# The Gailitis–Damburg dipole series of H⁻ below H(n = 3)

An electron far from a hydrogen atom mixes the degenerate states of one shell and so feels a potential that falls as $1/r^2$. If this potential is attractive enough, it produces a geometric series of resonances below the threshold of the shell, and cross sections that oscillate in $\ln k$ above it. Two routes lead to this result for the $^1S$ symmetry of H⁻, with $n=3$ as the main case and $n=2$ as a smaller companion. At each **Predict**, work out your answer before reading on.

## The problem both routes solve

### The long-range equation

Use atomic units, a fixed nucleus and the nonrelativistic Hamiltonian, so that all states of shell $n$ have the energy $-1/(2n^2)$. Measure the energy $E$ from this threshold, with $E=k^2/2$ above it and $E=-\kappa^2/2$ below it. The inner electron is at $\boldsymbol\rho$, the outer one is at $\mathbf r$, and $\theta$ is the angle between the two vectors. The total orbital angular momentum is $L=0$.

> **Predict.** The outer electron sees a proton and an electron. Which power of $r$ leads in its potential energy?

The two monopole terms cancel. For $r>\rho$,

$$-\frac1r+\frac1{|\mathbf r-\boldsymbol\rho|}=\frac{\rho\cos\theta}{r^2}+O(r^{-3}).$$

Beyond a matching radius $R$ we keep this dipole term, confine the inner electron to shell $n$, and drop exchange. Write the wave function as $u(r)/r$, where $u$ is a vector in the space of the remaining coordinates. The Schrödinger equation becomes

$$u''+\left(k^2-\frac{A}{r^2}\right)u=0,\qquad A=\mathbf l_{\rm out}^2+2\rho\cos\theta, \tag{1}$$

with $\mathbf l_{\rm out}$ the angular momentum of the outer electron and $A$ projected on the shell.

The centrifugal and dipole terms carry the same power of $r$, so one constant change of basis decouples the equations. Each eigenvalue $a=\lambda(\lambda+1)$ of $A$ defines an eigenchannel, with the zero-energy solutions $r^{\lambda+1}$ and $r^{-\lambda}$.

> **Predict.** For which values of $a$ do these solutions oscillate?

Since $\lambda=-\tfrac12\pm\sqrt{a+\tfrac14}$, they oscillate when $a<-\tfrac14$. In that case put

$$\lambda=-\tfrac12+is,\qquad s=\sqrt{-a-\tfrac14},$$

and call the eigenchannel a dipole channel. Its radial equation is

$$u''+\left(k^2+\frac{s^2+\frac14}{r^2}\right)u=0. \tag{2}$$

Inserting a power series gives two solutions,

$$f_\pm(r)=\sqrt{\frac rs}\left(\frac rR\right)^{\pm is}\left[1-\frac{k^2r^2}{4(1\pm is)}+\dots\right], \tag{3}$$

where the bracket is a series in $k^2r^2$. For real $E$ the solution $u=b_+f_++b_-f_-$ carries the constant outward flux $\operatorname{Im}(u^*u')=|b_+|^2-|b_-|^2$. Thus $b_+$ is an outgoing amplitude and $b_-$ an incoming one.

### The inner region

Each route will find one dipole channel, labelled $d$. Inside $R$ it couples to the open channels of the lower shells, which for $n=3$ are $1s$, $2s$ and $2p$. We treat the other eigenchannels of shell $n$ as closed, so that they carry no flux.

For $|k|R<1$ we represent the inner region by an energy-independent unitary matrix $Y$, which turns incoming unit-flux amplitudes into outgoing ones. Write

$$Y_{dd}=\eta\,e^{2i\delta},\qquad e^{-\pi s/2}<\eta<1.$$

Then $1-\eta^2$ is the probability of leaving the dipole channel in one visit to the inner region. The lower bound on $\eta$ is a premise that will place the resonances below threshold.

Send in a unit wave in the $1s$ channel, labelled $1$, and take $Y_{d1}$ and $Y_{1d}$ to be nonzero. The outgoing amplitudes in channels $d$ and $1$ are

$$b_+=Y_{d1}+Y_{dd}\,b_-,\qquad S_{11}=Y_{11}+Y_{1d}\,b_-.$$

At large $r$ the solution of (2) must decay below threshold and be outgoing above it. This condition fixes the ratio $X=b_-/b_+$, the reflection amplitude of the long-range tail.

> **Predict.** Eliminate $b_-$. Where does $S_{11}$ have poles?

Substituting $b_-=Xb_+$ gives

$$b_+=\frac{Y_{d1}}{1-Y_{dd}X},\qquad S_{11}=Y_{11}+\frac{Y_{1d}\,X\,Y_{d1}}{1-Y_{dd}X}. \tag{4}$$

A resonance is a pole at $E=-\varepsilon-iW/2$, with binding energy $\varepsilon$ and full width $W$. Its condition is

$$Y_{dd}X=1. \tag{5}$$

Above threshold, the flux that escapes in the dipole channel is the excitation probability

$$P=\left(1-|X|^2\right)|b_+|^2. \tag{6}$$

For unpolarised electrons the singlet has the weight $\tfrac14$, so the $^1S$ contributions to the cross sections are

$$\sigma_{\rm exc}=\frac{\pi}{4k_1^2}P,\qquad \sigma_{\rm el}=\frac{\pi}{4k_1^2}|1-S_{11}|^2.$$

Here $k_1$ is the incident wave number, with $k_1^2=\tfrac89+k^2$ for $n=3$. Each route now has two tasks: to find $s$ and to find $X$.

## Route 1: spherical states and Bessel functions

### Step 1. Build the coupling matrix

For $L=0$ the two electrons have the same angular momentum $l$. A basis for shell $n$ is $R_{nl}(\rho)\,p_l(\cos\theta)$ with $l=0,\dots,n-1$, where $p_l=\sqrt{l+\tfrac12}\,P_l$ is a normalised Legendre polynomial. We take the hydrogen radial functions $R_{nl}$ to be positive at small $\rho$.

> **Predict.** Which elements of $A$ vanish in this basis?

The centrifugal term is diagonal, with entries $l(l+1)$. The recurrence $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$ shows that $\cos\theta$ connects $l$ to $l\pm1$. All elements with $|l-l'|>1$ therefore vanish, and the angular factor is

$$\int_{-1}^{1}p_{l-1}(x)\,x\,p_l(x)\,dx=\frac{l}{\sqrt{4l^2-1}}.$$

The radial factor is the hydrogenic dipole integral within a shell,

$$\int_0^\infty R_{n,l-1}R_{nl}\,\rho^3\,d\rho=-\frac32\,n\sqrt{n^2-l^2}.$$

It equals $-3\sqrt3$ for $2s$–$2p$, $-9\sqrt2$ for $3s$–$3p$ and $-\tfrac92\sqrt5$ for $3p$–$3d$. Twice the product of the two factors is the off-diagonal element, so

$$A_{n=2}=\begin{pmatrix}0&-6\\-6&2\end{pmatrix},\qquad A_{n=3}=\begin{pmatrix}0&-6\sqrt6&0\\-6\sqrt6&2&-6\sqrt3\\0&-6\sqrt3&6\end{pmatrix}.$$

### Step 2. Diagonalise

> **Predict.** No diagonal entry is negative. Can an eigenvalue still lie below $-\tfrac14$?

It can, because the coupling pushes the eigenvalues apart. For $n=2$ the secular equation is $a(a-2)=36$, with roots $1\pm\sqrt{37}$. The lower root gives

$$\lambda(\lambda+1)=1-\sqrt{37},\qquad s=\sqrt{\sqrt{37}-\tfrac54},$$

so $s$ = 2.20.

For $n=3$, expansion of $\det(a-A)$ along the first row gives

$$a\left[(a-2)(a-6)-(6\sqrt3)^2\right]-(6\sqrt6)^2(a-6)=0,$$

that is,

$$a^3-8a^2-312\,a+1296=0. \tag{7}$$

The roots are −16.20, 3.951 and 20.25. One lies below $-\tfrac14$, so there is one dipole channel, with $s$ = 3.994.

### Step 3. Solve below threshold

The substitution $u=\sqrt r\,g$ turns (2) into Bessel's equation of order $is$ in the variable $kr$. Below threshold it is the modified equation in $\kappa r$. The decaying solution is

$$K_{is}(\kappa r)\propto I_{-is}(\kappa r)-I_{is}(\kappa r).$$

The series for $I_{\pm is}(x)$ begins with $(x/2)^{\pm is}/\Gamma(1\pm is)$. Comparison with (3) gives

$$\sqrt{\frac rs}\,I_{\pm is}(\kappa r)=\frac{(\kappa R/2)^{\pm is}}{\Gamma(1\pm is)}\,f_\pm(r). \tag{8}$$

> **Predict.** Read off $X=b_-/b_+$. What is its modulus for real $\kappa$?

The ratio of the two coefficients is

$$X=-\frac{\Gamma(1+is)}{\Gamma(1-is)}\left(\frac{\kappa R}{2}\right)^{-2is}=e^{i\Phi(\kappa)},\qquad \Phi(\kappa)=\pi+2\varphi-2s\ln\frac{\kappa R}{2}. \tag{9}$$

Here $\varphi=\arg\Gamma(1+is)$, taken continuous in $s$ and zero at $s=0$. For real $\kappa$ the modulus is 1: the tail returns all the flux.

### Step 4. Find the poles

With (9), the logarithm of condition (5) reads

$$\ln\eta+i\left[2\delta+\Phi(\kappa)\right]=2\pi iv,$$

where $v$ is an integer. This equation is linear in $\ln\kappa$, and its solution is

$$\kappa_v=\frac2R\exp\left[\frac{\delta+\varphi+\pi/2-\pi v}{s}\right]e^{i\gamma/2},\qquad \gamma=-\frac{\ln\eta}{s}. \tag{10}$$

The bounds on $\eta$ give $0<\gamma<\pi/2$. Hence $\operatorname{Re}\kappa_v>0$, and the solution decays as required.

> **Predict.** As $v$ grows, do the widths shrink faster than the binding energies, more slowly, or at the same rate?

The argument of $\kappa_v$ does not depend on $v$. From $E_v=-\kappa_v^2/2=-|E_v|e^{i\gamma}$ we obtain

$$\varepsilon_v=\tfrac12|\kappa_v|^2\cos\gamma,\qquad W_v=|\kappa_v|^2\sin\gamma. \tag{11}$$

Both therefore shrink at the same rate:

$$\boxed{\frac{\varepsilon_v}{\varepsilon_{v+1}}=\frac{W_v}{W_{v+1}}=e^{2\pi/s}},\qquad \frac{W_v}{\varepsilon_v}=2\tan\gamma. \tag{12}$$

The factor per member is 4.82 below $n=3$ and 17.4 below $n=2$. Since $|\kappa_v|\to0$ as $v$ grows, infinitely many members satisfy $|\kappa_v|R<1$.

### Step 5. Solve above threshold

The outgoing solution is the Hankel function

$$H^{(1)}_{is}(kr)\propto J_{-is}(kr)-e^{\pi s}J_{is}(kr).$$

The functions $J_{\pm is}(kr)$ obey (8) with $k$ in place of $\kappa$. The factor $e^{\pi s}$ multiplies the outgoing coefficient, so

$$X=e^{-\pi s}\,e^{i\Phi(k)}. \tag{13}$$

> **Predict.** Does the excitation probability go to zero as $k\to0$?

It does not, because $|X|$ is independent of $k$. By (10), $2\delta+\Phi(k)$ equals $-2s\ln(k/|\kappa_v|)$ up to a multiple of $2\pi$, for any member $v$. Inserting (13) into (4) and (6) then gives

$$\boxed{P=\frac{|Y_{d1}|^2\left(1-e^{-2\pi s}\right)}{1+q^2-2q\cos\left[2s\ln(k/|\kappa_v|)\right]}},\qquad q=\eta\,e^{-\pi s}. \tag{14}$$

As $k\to0$, $P$ oscillates between two positive bounds, with period $\pi/s$ in $\ln k$. By (4), $S_{11}$ has the same period. Both $k_1^2\sigma_{\rm exc}$ and $k_1^2\sigma_{\rm el}$ are thus periodic in $\ln k$.

## Route 2: Coulomb symmetry and scale invariance

This route starts again from (1)–(6). It uses neither radial integrals nor Bessel functions.

### Step 1. Replace the dipole by an angular momentum

Let $\mathbf l$ and $\mathbf p$ be the angular momentum and momentum of the inner electron. Within shell $n$ define the scaled Runge–Lenz vector

$$\mathbf K=n\left[\tfrac12(\mathbf p\times\mathbf l-\mathbf l\times\mathbf p)-\hat{\boldsymbol\rho}\right].$$

We use two theorems on a degenerate Coulomb shell. First, $\mathbf J_1=\tfrac12(\mathbf l+\mathbf K)$ and $\mathbf J_2=\tfrac12(\mathbf l-\mathbf K)$ are commuting angular momenta, each with $j=(n-1)/2$. Second, Pauli's replacement holds for matrix elements within the shell:

$$\boldsymbol\rho\to-\tfrac32\,n\,\mathbf K=-\tfrac32\,n\,(\mathbf J_1-\mathbf J_2).$$

> **Predict.** Put the $z$ axis along $\mathbf r$. What does $L=0$ require of the inner electron?

A state with $L=0$ is unchanged by a joint rotation of both electrons. It is therefore fixed by the inner state when $\mathbf r$ lies along $z$. A rotation about $z$ leaves $\mathbf r$ in place, so that inner state has $l_z=0$. In addition, $\mathbf l+\mathbf l_{\rm out}$ annihilates the full state, so $\mathbf l_{\rm out}^2$ may be replaced by $\mathbf l^2$. Hence

$$A=(\mathbf J_1+\mathbf J_2)^2-3n\,(J_{1z}-J_{2z}),$$

acting on the $n$ states $|m,-m\rangle$ in which $J_{1z}=m$ and $J_{2z}=-m$.

### Step 2. Find the eigenvalues

In terms of ladder operators,

$$(\mathbf J_1+\mathbf J_2)^2=2j(j+1)+2J_{1z}J_{2z}+J_{1+}J_{2-}+J_{1-}J_{2+}.$$

With the Condon–Shortley phases, the matrix $\tilde A$ in this basis has the nonzero elements

$$\tilde A_{mm}=2j(j+1)-2m^2-6nm,\qquad \tilde A_{m+1,m}=\tilde A_{m,m+1}=j(j+1)-m(m+1).$$

Ordering the states by decreasing $m$ gives

$$\tilde A_{n=2}=\begin{pmatrix}-5&1\\1&7\end{pmatrix},\qquad \tilde A_{n=3}=\begin{pmatrix}-16&2&0\\2&4&2\\0&2&20\end{pmatrix}.$$

> **Predict.** Without solving a cubic, how many dipole channels does $n=3$ have? Where is the inner electron in the state with the negative diagonal entry?

The Gershgorin intervals are $[-18,-14]$, $[0,8]$ and $[18,22]$. They are disjoint, so each holds one eigenvalue, and there is one dipole channel. The state $m=1$ has $\langle\rho_z\rangle=-9$. Its inner electron lies on average behind the nucleus, so the outer electron faces the positive end of the dipole.

For $n=2$ the secular equation is $(a+5)(a-7)=1$, whose roots are $1\pm\sqrt{37}$. For $n=3$ it is

$$(a+16)\left[(a-4)(a-20)-4\right]-4(a-20)=0.$$

Multiplied out, this is the cubic (7). The lowest root is −16.20, and again $s$ = 3.994.

### Step 3. Stretch a solution

Let $u(r)$ solve (2) at energy $E$. For $c>0$ define

$$u_c(r)=c^{-1/2}u(cr).$$

The second derivative and the $1/r^2$ term scale alike, so $u_c$ solves (2) at energy $c^2E$. A decaying solution stays decaying, and an outgoing one stays outgoing. The bracket in (3) depends on $k$ and $r$ through their product, so the amplitudes change as $b_\pm\to c^{\pm is}b_\pm$. Therefore

$$X(c\kappa)=c^{-2is}X(\kappa). \tag{15}$$

> **Predict.** The tail admits every stretch $c$. Which stretches also preserve the resonance condition (5)?

Since $Y_{dd}$ is constant, we need $c^{-2is}=1$, which makes $c$ an integer power of $e^{\pi/s}$. The inner region thus reduces a continuous scaling symmetry to a discrete one. If $E$ is a pole, so is $e^{-2\pi/s}E$. The multiplier is real, so it acts equally on the binding energy and on the width.

### Step 4. Show that the poles exist

For real $\kappa$ the decaying solution has zero flux at infinity, and hence zero flux at every $r$. It follows that $|b_+|=|b_-|$ and $|X|=1$. Differentiating (15) at $c=1$ gives

$$\kappa\frac{dX}{d\kappa}=-2is\,X,\qquad\text{so}\qquad X=e^{i\chi}(\kappa R)^{-2is},$$

with a real constant $\chi$.

The potential is integrable from $R$ to infinity. By the analyticity theorem for Jost solutions, the solution that behaves as $e^{-\kappa r}$ is then analytic for $\operatorname{Re}\kappa>0$ and continuous up to the imaginary axis, apart from $\kappa=0$. The formula for $X$ therefore extends to $\kappa=|\kappa|e^{i\beta}$ with $|\beta|\le\pi/2$:

$$X=e^{2s\beta}\exp\left[i\chi-2is\ln(|\kappa|R)\right]. \tag{16}$$

> **Predict.** The inner region reflects with modulus $\eta<1$. How can $Y_{dd}X$ equal 1?

A rotation of $\kappa$ into the complex plane makes up the loss. The modulus of (5) requires $\eta\,e^{2s\beta}=1$, so $\beta=-\ln\eta/(2s)=\gamma/2$. The phase of (5) requires

$$2\delta+\chi-2s\ln(|\kappa_v|R)=2\pi v. \tag{17}$$

This has one solution for each integer $v$, and $|\kappa_{v+1}|=e^{-\pi/s}|\kappa_v|$. All poles lie on the ray $E=-|E|e^{i\gamma}$, with moduli in the ratio $e^{2\pi/s}$. These two statements give (12).

### Step 5. Turn through a right angle

> **Predict.** Which value of $\beta$ turns the decaying wave into an outgoing one, and what does it do to $|X|$?

The choice $\kappa=-ik$, or $\beta=-\pi/2$, turns $e^{-\kappa r}$ into $e^{ikr}$. Equation (16) then gives $|X|=e^{-\pi s}$. Eliminating $\chi$ by means of (17),

$$Y_{dd}X=\eta\,e^{-\pi s}\exp\left[-2is\ln(k/|\kappa_v|)\right].$$

Insert this into (4) and (6). The factor $1-|X|^2$ becomes $1-e^{-2\pi s}$, and $|1-Y_{dd}X|^2$ becomes the denominator of (14). The threshold law (14) follows, and $S_{11}$ again has the period $\pi/s$ in $\ln k$.

## The series in numbers

Equation (14) has its maxima at $k=|\kappa_v|$, that is, at $E=|E_v|$. The oscillation above threshold thus mirrors the series below it. Its contrast is

$$\frac{P_{\max}-P_{\min}}{P_{\max}+P_{\min}}=\frac{2q}{1+q^2}<2e^{-\pi s}.$$

> **Predict.** The attraction is stronger for $n=3$ than for $n=2$. Is the series denser? Is the oscillation stronger?

A larger $s$ makes the series denser, but it lowers the bound on the contrast. The following values do not depend on $R$ or $Y$.

| Quantity | $n=2$ | $n=3$ |
|---|---|---|
| Lowest eigenvalue $\lambda(\lambda+1)$ | −5.083 | −16.20 |
| $s$ | 2.20 | 3.99 |
| Factor per member, $e^{2\pi/s}$ | 17.4 | 4.82 |
| Period in $\ln k$, $\pi/s$ | 1.43 | 0.787 |
| Bound on the contrast, $2e^{-\pi s}$ | 0.00200 | 7.12 × 10⁻⁶ |

Absolute positions and widths require the inner region. For a model of the $n=3$ series, take the assumed values $R$ = 30 bohr, $\eta$ = 0.8 and $\delta$ = 0.5 rad. Then $\varphi$ = 2.30 rad and $\gamma$ = 0.0559 rad, and the first member with $|\kappa_v|R<1$ is $v=3$. Equations (10) and (11) give these values, which belong to the model:

| $v$ | $\lvert\kappa_v\rvert R$ | $\varepsilon_v$ (meV) | $W_v$ (meV) |
|---|---|---|---|
| 3 | 0.564 | 4.81 | 0.538 |
| 4 | 0.257 | 0.997 | 0.111 |
| 5 | 0.117 | 0.207 | 0.0231 |
| 6 | 0.0533 | 0.0429 | 0.00479 |

Every member of the model series has $W_v/\varepsilon_v$ = 0.112. The width divided by the spacing $\varepsilon_v-\varepsilon_{v+1}$ is $2\tan\gamma/(1-e^{-2\pi/s})$ = 0.141. The members therefore stay narrower than their spacing as they crowd towards threshold.

The threshold law (14) mirrors this series above threshold, as the plot of $P/|Y_{d1}|^2-1$ against $E$ shows for the same model ($R$ = 30 bohr, $\eta$ = 0.8, $\delta$ = 0.5 rad). The maxima lie at $E=|E_v|$, marked for $v=3$ to $6$ from right to left, and repeat with the factor 4.82 in energy. The oscillation does not die out towards threshold, but its amplitude is only about $2q$ = 5.7 × 10⁻⁶.

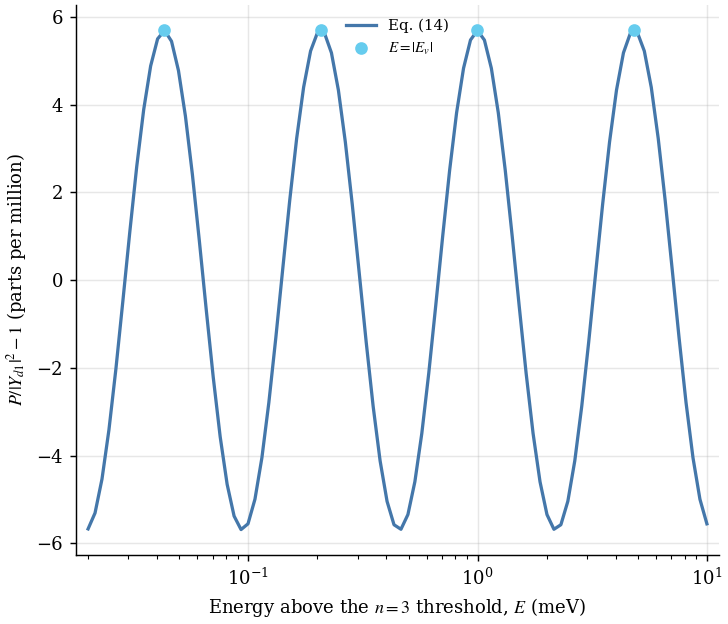

## What each route assumes

### Premises common to both

1. The nucleus is fixed and the Hamiltonian is nonrelativistic, so the states of the shell are degenerate.
2. Beyond $R$ the inner electron stays in that shell, exchange is dropped, and the interaction is the dipole term.
3. The eigenchannels of the shell with $a>-\tfrac14$ carry no flux.
4. For $|k|R<1$ the inner region is described by a constant unitary matrix $Y$, with $e^{-\pi s/2}<\eta<1$ and nonzero coupling to the $1s$ channel.

Spin does not appear in $A$. Under the same premises the $^3S$ symmetry therefore has the same $s$ and the same factor per member, with its own matrix $Y$.

> **Predict.** Add a matrix $D$ of level splittings and a term $Q/r^3$ to (1). What does the stretch do to them?

The stretch sends $A/r^2+Q/r^3+2D$ to $A/r^2+Q/(cr^3)+2c^2D$. It leaves this operator unchanged when $Q=0$ and $D=0$, which is what premises 1 and 2 supply. Premise 4 then makes the resonance condition the same for every member.

### Route 1

Route 1 takes as given the hydrogenic dipole integrals, the Legendre recurrence and the connection formulas of the Bessel functions. It solves (2) separately on the two sides of threshold. It yields the full phase $\Phi$, so it fixes the absolute position of each member once $R$, $\eta$ and $\delta$ are given.

### Route 2

Route 2 takes as given the two-angular-momentum structure of a Coulomb shell, Pauli's replacement, flux conservation and the analyticity of the Jost solution. It needs no explicit solution at nonzero energy, and it obtains the factor $e^{-\pi s}$ by continuation from below threshold.

It leaves the constant $\chi$ undetermined; comparison with (9) gives $\chi=\pi+2\varphi+2s\ln2$. In (17) this constant enters through the sum $2\delta+\chi$, so the position of one member fixes it together with the inner phase. The ratios (12) and the threshold law (14) are independent of how that sum is divided.